## Appendix: Limits and scaling of the mixing–roughness–information depth response

### Premises and conventions

Sputtered depth $z$ increases into the solid, and a Ge layer of zero thickness lies at $z_0$ in Si. The signal is linear in the Ge content. Mixing, roughness and information depth act as independent convolutions, with lengths $w$, $s$ and $l$ that stay constant while the layer is crossed. With $x=z-z_0$, the three kernels, each of unit area, are

$$g_w(x)=\frac{e^{-(x+w)/w}}{w}\ (x>-w),\qquad g_s(x)=\frac{e^{-x^2/2s^2}}{s\sqrt{2\pi}},\qquad g_l(x)=\frac{e^{x/l}}{l}\ (x<0).$$

The response $I$ is their convolution. Let $t=x+w$, so that $t=0$ marks the depth at which the mixing zone first reaches the layer. Convolving the two exponentials gives $e^{-t/w}/(w+l)$ for $t>0$ and $e^{t/l}/(w+l)$ for $t<0$. The Gaussian then yields

$$I=\frac{A+B}{w+l},$$

$$A=\tfrac12 e^{s^2/2w^2-t/w}\,\mathrm{erfc}\!\left[\frac{1}{\sqrt2}\left(\frac sw-\frac ts\right)\right],\qquad B=\tfrac12 e^{s^2/2l^2+t/l}\,\mathrm{erfc}\!\left[\frac{1}{\sqrt2}\left(\frac sl+\frac ts\right)\right].$$

Differentiation gives $A'=g_s(t)-A/w$ and $B'=B/l-g_s(t)$. The Gaussian terms cancel in $I'$, so the maximum satisfies

$$\frac Aw=\frac Bl .$$

### Dimensional analysis and moments

$I$ is an inverse length that depends on four lengths, hence

$$I=\frac1s\,F\!\left(\frac xs,\frac ws,\frac ls\right).$$

Multiplying all lengths by $a$ divides $I$ by $a$. The shape depends on two ratios, $w/s$ and $l/s$. There is also a mirror symmetry: $I$ is unchanged under $t\to-t$ with $w\leftrightarrow l$.

The generating function, for $-1/l<k<1/w$, is

$$\langle e^{kx}\rangle=\frac{e^{-kw+k^2s^2/2}}{(1-kw)(1+kl)} .$$

Expanding its logarithm gives the centroid, variance and third central moment:

$$\langle x\rangle=-l,\qquad \sigma^2=w^2+s^2+l^2,\qquad \kappa_3=2(w^3-l^3).$$

The centroid therefore lies at $z_0-l$, independent of $w$ and $s$. If one length $a$ dominates and $b^2$ is the sum of the squares of the other two, then $\sigma=a+b^2/2a+O(b^4/a^3)$.

### Small parameters

**Small $l$.** The derivatives above give $I-l\,I'=A/w$. With $I_0=A/w$, the response at $l=0$, iteration yields

$$I=I_0+l\,I_0'+O(l^2),$$

which to this order is a rigid shift by $l$ towards the surface.

**Small $w$.** At fixed $x$, the mixing factor is $e^{-kw}/(1-kw)=1+k^2w^2/2+O(w^3)$. Since $k^2$ corresponds to a second derivative,

$$I=J_0+\tfrac12w^2J_0''+O(w^3),$$

where $J_0$ is the response at $w=0$. The offset $-w$ in the mixing kernel removes the linear term, so weak mixing broadens at second order.

**Small $s$, with $s\ll w$ and $s\ll l$.** Let $\varphi$ and $\Phi$ be the standard normal density and distribution function, and $\tau=t/s$. Near the cusp, $A\to\Phi(\tau)$ and $B\to1-\Phi(\tau)$. The peak condition becomes

$$\Phi(\tau_*)=\frac{w}{w+l},\qquad t_{\rm peak}=s\,\tau_*+O(s^2).$$

Averaging the linear slopes of the cusp over the Gaussian gives the height

$$I_{\rm peak}=\frac1{w+l}-\frac{s\,\varphi(\tau_*)}{wl}+O(s^2).$$

The small-$s$ peak expansion is not uniform as $l\to0$, because $\tau_*$ diverges. For $l\to0$ at fixed $s$, $B/l\to g_s(t)$. For $w\gg s$ the peak then follows from $g_s(t)\simeq1/w$:

$$t_{\rm peak}\simeq s\sqrt{2\ln\frac{w}{s\sqrt{2\pi}}}.$$

### Large parameters

**Large $s$.** Expanding the generating function about a Gaussian, with $\xi=(x+l)/\sigma$, gives

$$I=\frac{e^{-\xi^2/2}}{\sigma\sqrt{2\pi}}\left[1+\frac{w^3-l^3}{3\sigma^3}(\xi^3-3\xi)+O(s^{-4})\right].$$

Setting the derivative to zero near $\xi=0$ places the peak at

$$x_{\rm peak}\simeq-l-\frac{w^3-l^3}{\sigma^2}.$$

Between the limits of small and large $s$ the peak thus passes from $z_0-w$ to $z_0-l$.

**Large $w$.** At fixed $t$ and $s$, expanding $e^{-u/w}$ in $A=\int_0^\infty e^{-u/w}g_s(t-u)\,du$ gives

$$A=\Phi(\tau)-\frac sw\left[\tau\Phi(\tau)+\varphi(\tau)\right]+O(w^{-2}).$$

The leading edge becomes a step rounded by $s$ and $l$, followed by a slow decay.

**Large $l$.** The mirror symmetry gives

$$B=1-\Phi(\tau)-\frac sl\left[\varphi(\tau)-\tau(1-\Phi(\tau))\right]+O(l^{-2}).$$

### Crossovers

1. **Width.** Mixing supplies half the variance at $w^2=s^2+l^2$.
2. **Asymmetry.** The third moment changes sign at $w=l$, where the response is symmetric about $z_0-l$.
3. **Trailing edge.** For $t\to\infty$, $I\to e^{s^2/2w^2-t/w}/(w+l)$, which falls by a decade per $w\ln10$. At $t=s^2/w$ the term $A$ is half its asymptote; at $t=s^2/w+2s$ it lies 2.28 % below it.
4. **Leading edge.** By symmetry, $B$ is half its asymptote at $t=-s^2/l$.

Let the mixing length follow the model law $w=w_1(E/E_1)^p$, with $s$ and $l$ independent of the ion energy $E$. Then

$$\frac{d\ln\sigma}{d\ln E}=p\,\frac{w^2}{\sigma^2},$$

which tends to zero for small $w$, equals $p/2$ at the width crossover and tends to $p$ for large $w$. That crossover lies at

$$E_\times=E_1\left(\frac{\sqrt{s^2+l^2}}{w_1}\right)^{1/p}.$$

### Numbers for Cs⁺ at two energies

The Cs⁺ energies are $E_1=$ 250 eV and $E_2=$ 4000 eV. The assumed model parameters are $w_1=$ 0.8 nm, $p=$ 0.5, $s=$ 1.0 nm and $l=$ 0.4 nm. The results below belong to this model. Peak positions are numerical roots of $A/w=B/l$.

| Quantity | at $E_1$ | at $E_2$ |
|---|---:|---:|
| $w$ (nm) | 0.8 | 3.20 |
| $\sigma$ (nm) | 1.34 | 3.38 |
| Skewness $\kappa_3/\sigma^3$ | 0.371 | 1.70 |
| Centroid $x$ (nm) | −0.400 | −0.400 |
| Peak $x$ (nm) | −0.551 | −2.29 |
| Peak height (nm⁻¹) | 0.317 | 0.179 |
| Trailing crossover $t=s^2/w$ (nm) | 1.25 | 0.312 |
| Trailing decade length (nm) | 1.84 | 7.37 |
| $d\ln\sigma/d\ln E$ | 0.178 | 0.449 |

The width crossover falls at $E_\times=$ 453 eV, between the two energies. Roughness and information depth together supply most of the variance at $E_1$, and mixing supplies most of it at $E_2$. At $E_1$ the large-$s$ formula puts the peak at $x=$ −0.649 nm, compared with the root −0.551 nm.

Raising the energy from $E_1$ to $E_2$ moves the peak 1.74 nm towards the surface, while the centroid stays at $z_0-l$. In this model, adding $l$ to the centroid depth recovers the layer position at both energies; adding $l$ to the peak depth leaves errors of −0.151 nm and −1.89 nm.

Compared with the response at $E_1$, the response at $E_2$ is lower and broader, with its peak closer to the surface and a longer trailing edge. The figure shows both as functions of $x$, with $s=$ 1.0 nm and $l=$ 0.4 nm held fixed. The vertical line marks their common centroid, which lies deeper than either peak.

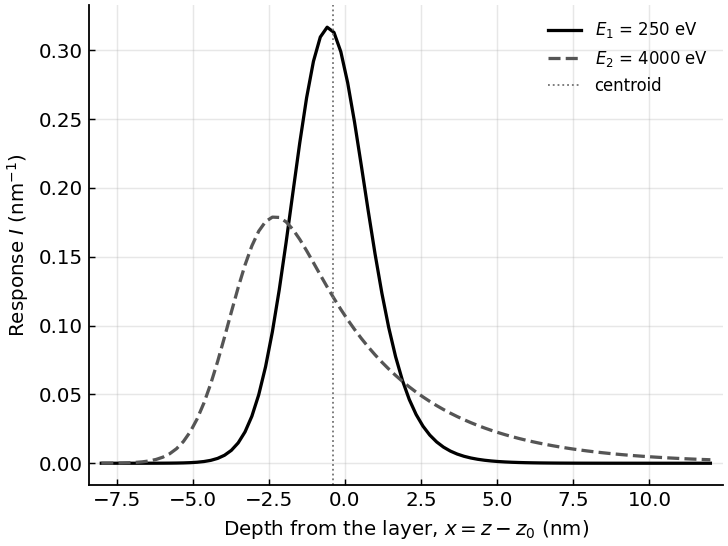

